# Minimizing over a trial period

A periodic ground state whose period is unknown can be found in two nested steps. The inner step fixes a trial period and relaxes everything else. The outer step varies the period and compares energies per length, since cells of different size can't be compared by their total energies.

The example is a model elastic chain on a periodic substrate at zero temperature. The chain can lock to the substrate, or slip by one substrate period in localized steps called solitons. The misfit $\delta$ is the phase gradient the chain would adopt on a flat substrate. Above a critical value $\delta_c$, an array of solitons has lower energy than the locked state. The task is to find the spacing $L$ of that array.

**Inner step.** One soliton is placed in a cell of length $L$: the phase must advance by $2\pi$ across the cell but is otherwise free to relax. This gives the energy per soliton at zero misfit, $\varepsilon(L)$. The misfit only rewards the total phase advance, which is the same in every cell, so it enters afterwards as a subtraction:

$$\frac{e(L)}{V}=\frac{\varepsilon(L)/(V\ell)-8\,\delta/\delta_c}{L/\ell}.$$

Here $e$ is the energy per length above the locked state, $V$ the substrate amplitude and $\ell$ the soliton width. One relaxation at each $L$ therefore serves every misfit. At $L=10\,\ell$, for instance, the two dashed curves below must lie $8\times0.10/10=0.08$ apart, which can be checked at their grey points.

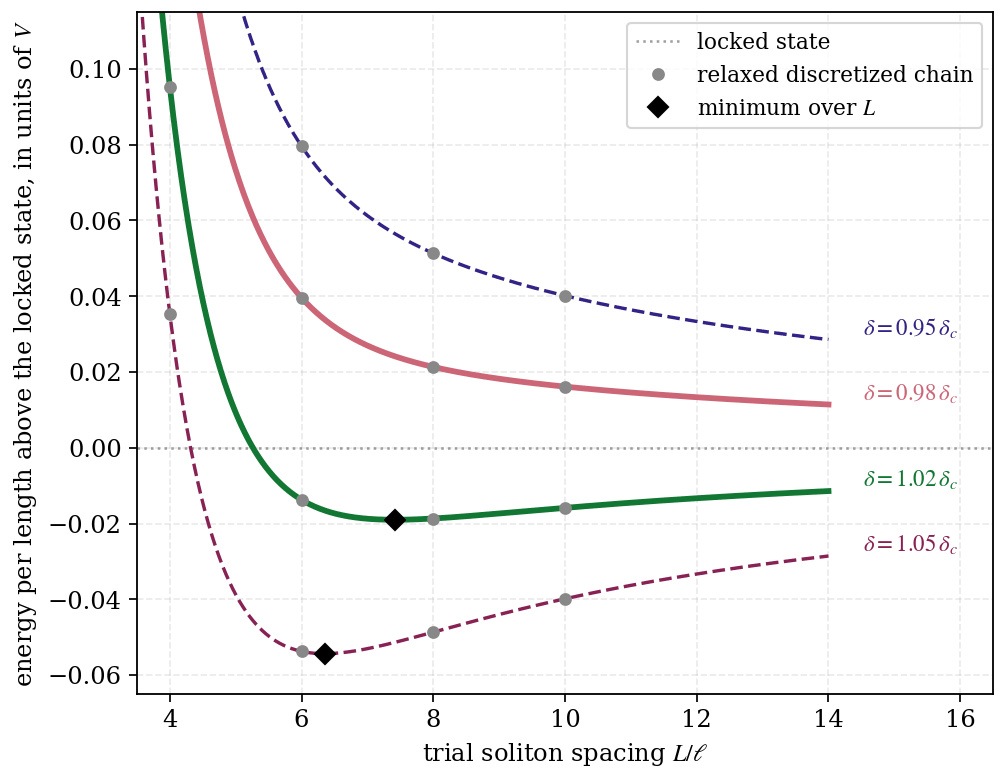

**Outer step.** The lowest point of each curve is sought. What the search returns depends on three settings.

*Misfit.* In the upper two curves the energy keeps falling as $L$ grows. Solitons repel, so $\varepsilon(L)$ decreases towards its isolated value of $8V\ell$. Below $\delta_c$ the numerator therefore stays positive, and both it and the factor $1/L$ shrink with distance. The best spacing is infinite, which is the locked state. In the lower two curves the numerator becomes negative at large $L$. Packing in more solitons then pays until repulsion stops it, and a minimum appears. The black diamonds show which way it moves as the misfit rises.

*Search range.* A search confined to the drawn curves would return $L=14\,\ell$ for $\delta=0.98\,\delta_c$. An answer at the edge of the range calls for a wider search, and the dotted line supplies a second test: the energy there is still above that of the locked state. Just above $\delta_c$ the range also matters, because the true minimum moves out to ever larger $L$ as the threshold is approached.

*Step in $L$.* Suppose that only the grey points were known for $\delta=1.02\,\delta_c$. The lowest is at $L=8\,\ell$. A common refinement draws a parabola through this point and its two neighbours. With energies of about $-0.014$, $-0.019$ and $-0.016$ at $L/\ell=6$, $8$ and $10$, its minimum lies at

$$\frac{L}{\ell}=8+\frac{2}{2}\,\frac{-0.014+0.016}{-0.014+2(0.019)-0.016}=8.25.$$

The diamond on the green curve lies on the other side of 8, so the refinement has moved the estimate in the wrong direction. The cause is the lopsided valley: repulsion grows almost exponentially as solitons approach, while the energy on the far side returns to zero only about as $1/L$. A parabola has no such asymmetry. Closer points around the minimum cure the error. So does interpolating the logarithm of the repulsion $\varepsilon(L)-8V\ell$, which is almost a straight line in $L$, and then rebuilding $e(L)$ from it: the same three spacings now give a minimum near $7.4\,\ell$, at the diamond.

The energy is much more forgiving than the spacing. On the green curve, the height difference between the diamond and the grey point at 8 is smaller than the markers, although their horizontal separation is plain. Near a minimum, an error in $L$ changes the energy only in second order. A convergence test for the spacing must therefore follow $L$ itself; a steady energy can arrive long before a steady period.